## Inferring the phase schedule of a two-feed electrode

**Student:** My display-panel electrode, of length $L$ = 1.5 m, is fed at both ends at $\nu$ = 40.68 MHz with equal fixed voltage amplitudes $V_0$. With in-phase feeds the film thickness is $d_c$ = 444 nm at the centre, $d_e$ = 121 nm at the ends and $d_q$ = 336 nm halfway between. These rounded values, made for the exercise, have independent standard errors $\sigma$ = 3 nm. How do I infer the wavenumber and a phase schedule that flattens the film?

**Lecturer:** Assume a uniform, lossless one-dimensional line, $|x|\le L/2$, whose voltage amplitude obeys $V''+k^2V=0$. Put $\theta=kL/2$ and assume $0<\theta<\pi$, $\theta\ne\pi/2$. In-phase and antiphase feeds give

$$V_+=V_0\frac{\cos kx}{\cos\theta},\qquad V_-=V_0\frac{\sin kx}{\sin\theta}.$$

Assume that heating, and the thickness grown in a fixed time, are proportional to the time-averaged squared voltage. Spending a fraction $f$ of the time in phase and the rest in antiphase gives

$$\frac{d(x)}{A}=f\frac{\cos^2kx}{\cos^2\theta}+(1-f)\frac{\sin^2kx}{\sin^2\theta},$$

with unknown parameters $A$ and $k$.

**Student:** You added squares. Don't the patterns interfere?

**Lecturer:** They occupy different time intervals. We omit switching transients and assume switching fast compared with the plasma and film response, so that $k$ stays fixed and the film follows the average.

**Student:** Then take half of each. Sine squared plus cosine squared is one.

**Lecturer:** The denominators differ. Rearranging,

$$\frac{d(x)}{A}-1=(f-\cos^2\theta)\,\frac{\sin^2\theta-\sin^2kx}{\sin^2\theta\cos^2\theta},$$

so the film is flat at $f_*=\cos^2\theta$. Your data have $f=1$, hence $A=d_e$ and $d_c=A/\cos^2\theta$. Therefore

$$f_*=d_e/d_c,$$

which is 0.273. Your equal shares would leave the centre 1.83 times as thick as the ends.

**Student:** But that doesn't fix $k$. The cosine could have either sign.

**Lecturer:** Both signs give the same schedule, and the third reading separates them. At $x=L/4$,

$$d_q=d_c\cos^2\frac{\theta}{2}=\frac{d_c\pm\sqrt{d_cd_e}}{2}.$$

The positive cosine predicts 338 nm, within $\sigma$ of your reading; the negative one predicts 106 nm. Thus $\theta=\arccos\sqrt{d_e/d_c}$ = 1.02 rad, below $\pi/2$, and $k$ = 1.362 m⁻¹. The phase velocity $2\pi\nu/k$ is the vacuum speed of light divided by 1.60.

You can see how the third reading settles the sign in the symmetric profiles $d(x)$, plotted from the centre to one end with $A=d_e$ = 121 nm. Both in-phase curves pass through the centre and end readings, but only the one with $\cos\theta>0$ meets the reading at $x=L/4$. With that wavenumber, equal shares still leave a central hump, while $f_*$ = 0.273 makes the film flat.

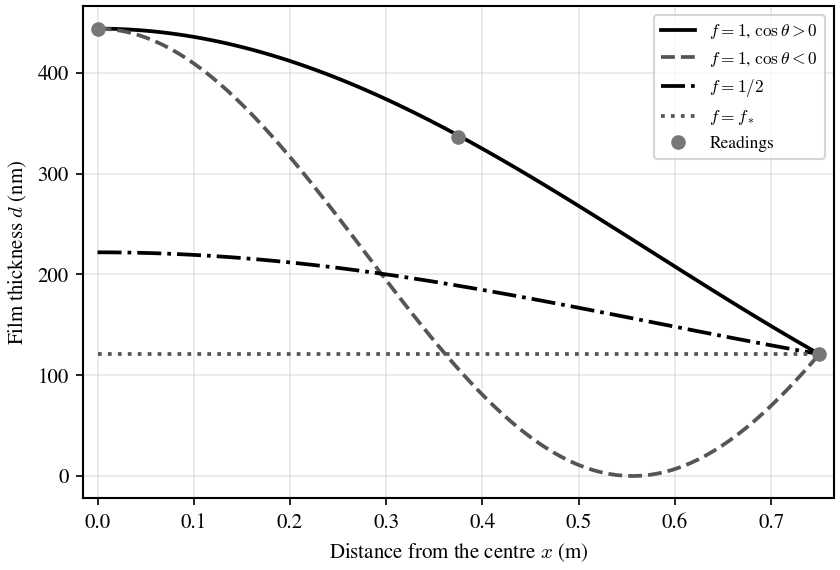

**Student:** From noisy thicknesses? How far can I trust that?

**Lecturer:** To first order in the errors,

$$\frac{\delta f_*}{f_*}=\frac{\delta d_e}{d_e}-\frac{\delta d_c}{d_c}.$$

Independent variances add, so the relative standard error of $f_*$ is

$$\varepsilon=\sigma\sqrt{d_e^{-2}+d_c^{-2}},$$

here 2.6%. Differentiating $f_*=\cos^2(kL/2)$ gives $\delta f_*/f_*=-L\tan\theta\,\delta k$. Hence

$$\sigma_f=f_*\varepsilon,\qquad \sigma_k=\frac{\varepsilon\cot\theta}{L},$$

or 0.007 and 0.010 m⁻¹. The scale $A$ has standard error $\sigma$.

**Student:** And if I run with that slightly wrong fraction?

**Lecturer:** Insert $f=f_*+\delta f_*$ in the rearranged profile. Since $|kx|\le\theta<\pi/2$, the relative deviation is largest in magnitude at the centre, where it equals $\delta f_*/f_*$, and falls to zero at the ends. The remaining centre-to-end mismatch therefore has standard deviation 2.6%. The end reading supplies 93% of its variance, so improve that measurement first.